Dear Jonas,

Count the van Hove points of your band by index, the number of negative Hessian eigenvalues. The Brillouin zone is a torus $T^d$ with Betti numbers $\binom dk$. For a smooth, isolated band with nondegenerate critical points, Morse's inequalities and the Euler characteristic give
\begin{equation}
N_k\ge\binom dk,\qquad \sum_{k=0}^{d}(-1)^kN_k=0 .
\end{equation}
The minima are $(1,2,1)$ in 2D and $(1,3,3,1)$ in 3D.

\textbf{Scaling.} Take a simple cubic $s$ band with hoppings $t>0$ and $t'\ge0$ to first and second neighbours. With $r=t'/t$, $(x,y,z)=a\mathbf k$ and $c_i=\cos i$,
\begin{equation}
\frac Et=-2(c_x+c_y+c_z)-4r(c_xc_y+c_yc_z+c_zc_x).
\end{equation}
The lattice constant $a$ scales wavevectors as $1/a$ and curvatures as $a^2$, and $t$ scales energies. The counts therefore depend on $r$ alone. Critical points obey
\begin{equation}
\sin x\,[1+2r(c_y+c_z)]=0\quad\text{and cyclic permutations.}
\end{equation}

\textbf{Small $r$.} For $r<1/4$ every bracket is positive, so all sines vanish. This leaves $\Gamma=(0,0,0)$, three $X$ like $(\pi,0,0)$, three $M$ like $(\pi,\pi,0)$ and $R=(\pi,\pi,\pi)$. Their indices are 0, 1, 2, 3, so the minimum is attained. The three curvatures at $R$ are $-2ta^2(1-4r)$, and the one positive curvature at each $M$ is $2ta^2(1-4r)$. The relative correction $-4r$ closes both at $r=1/4$.

\textbf{Crossover.} At $r=1/4$ the lines $M$--$R$ are flat at $E=3t$. Nondegeneracy fails, and the counts can jump. Beyond it, brackets can vanish in two or three equations, which adds
\begin{align}
C&:\ c_x=c_y=1-\tfrac1{2r},\ c_z=-1 &&\text{(12 points with permutations)},\\
P&:\ c_x=c_y=c_z=-\tfrac1{4r} &&\text{(8 points)}.
\end{align}
In units of $ta^2$ the Hessian eigenvalues are $\pm(4-1/r),\,2-8r$ at $C$ and $(-2,1,1)\,(4r-1/4r)$ at $P$. The indices are 2 and 1. Now $M$ has index 3 and $R$ index 0, so
\begin{equation}
(N_0,N_1,N_2,N_3)=(2,11,12,3),\qquad 2-11+12-3=0 .
\end{equation}
With $\delta=4r-1\to0^+$, the new points leave $R$ with offsets $2\sqrt\delta$ ($C$, two components) and $\sqrt{2\delta}$ ($P$, each component).

The energy $E/t$ of the critical points is plotted against $r$, without the band minimum $\Gamma$. The lines of $M$ and $R$ cross at $r=1/4$, and from this crossing the new points $C$ and $P$ emerge. Beyond it both lie between $R$ and $M$, with $C$ above $P$.

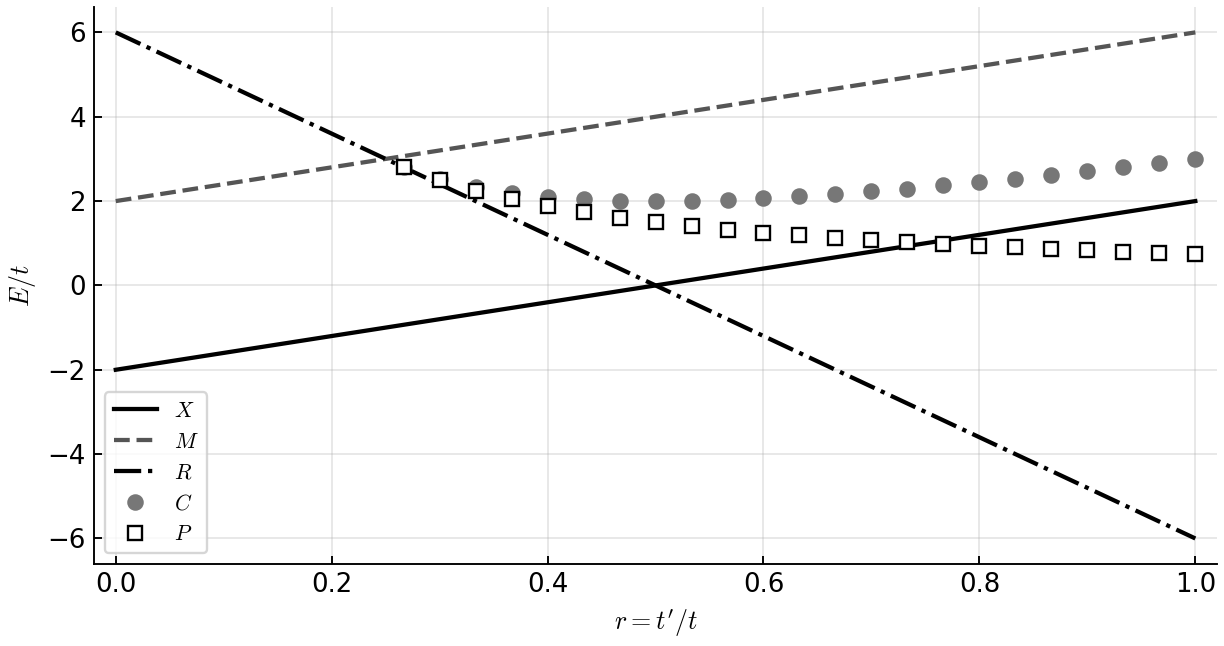

\textbf{Large $r$.} $C$ approaches an $X$ point as $r^{-1/2}$ in two components, with $E_C-E_X=t^2/t'$. The components of $P$ tend to $\pm(\pi/2+1/4r)$. At $t=0$ the line $(0,y,\pi)$ is flat at $4t'$, so the limit itself violates the nondegeneracy premise.

\textbf{Width.} $E$ is linear in each $c_i$, so its extremes lie at $c_i=\pm1$. The width is $12t$ for $r\le1/4$ and $8t+16t'$ for $r\ge1/4$.

\textbf{Numbers.} I assume $t=0.5$ eV, $a=0.4$ nm, and two model cases: A with $t'=0.05$ eV and B with $t'=0.2$ eV. The crossover is at $t'=0.125$ eV. Energies are in eV, with the index in brackets.

\begin{center}
\begin{tabular}{llll}
Points & Energy & A & B\\ \hline
$\Gamma$ (1) & $-6t-12t'$ & $-3.600$ [0] & $-5.400$ [0]\\
$X$ (3) & $-2t+4t'$ & $-0.800$ [1] & $-0.200$ [1]\\
$M$ (3) & $2t+4t'$ & $1.200$ [2] & $1.800$ [3]\\
$R$ (1) & $6t-12t'$ & $2.400$ [3] & $0.600$ [0]\\
$C$ (12) & $4t'-2t+t^2/t'$ & absent & $1.050$ [2]\\
$P$ (8) & $3t^2/4t'$ & absent & $0.938$ [1]
\end{tabular}
\end{center}

In case B, each $P$ lies $2.24$ nm$^{-1}$ from $R$ along every axis. A complete list of van Hove points has 8 entries in case A and 28 in case B.

Yours,

Clara